**Shrinking a triangle without changing its shape**

Three identical model atoms, each a charge on a spring, interact through their fluctuating dipoles. The non-additive energy is what remains of their interaction energy after the three separate pair energies are subtracted.

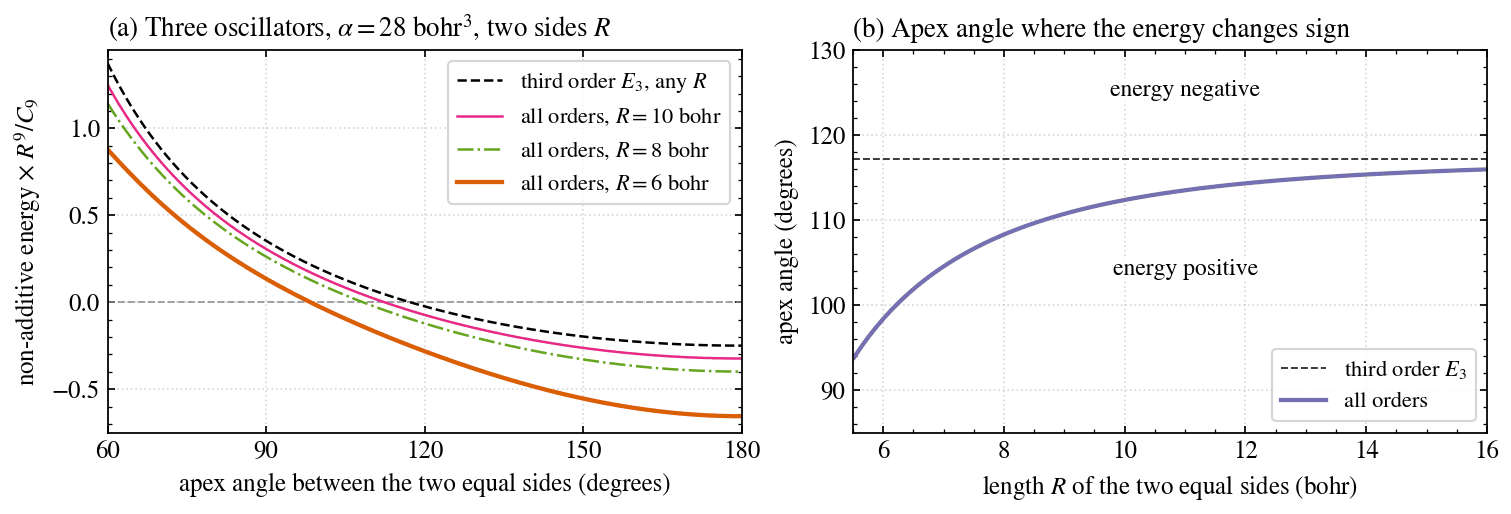

Keep the apex angle at 110° and shrink the equal sides from 12 to 6 bohr. With all orders included, what happens to the non-additive energy?

A. It stays positive, because the shape is unchanged.  
B. It stays negative, because the angle is obtuse.  
C. It changes from positive to negative.  
D. It changes from negative to positive.

**Answer: C.** In panel (b), move left along 110°. You start below the solid curve, where the energy is positive, and cross it between 8 and 9 bohr. Third order is the leading term at large distance. The next term is negative for every shape in this model and gains weight as the atoms approach. Real atoms may differ, and at short range their electron clouds also overlap.

**Why the others fail**

- **A** holds for third order alone: its dashed boundary stays near 117° at every size.
- **B** fails in panel (a): at 100°, already obtuse, the 10-bohr curve is above zero.
- **D** reverses the crossing: the positive region lies on the large-$R$ side.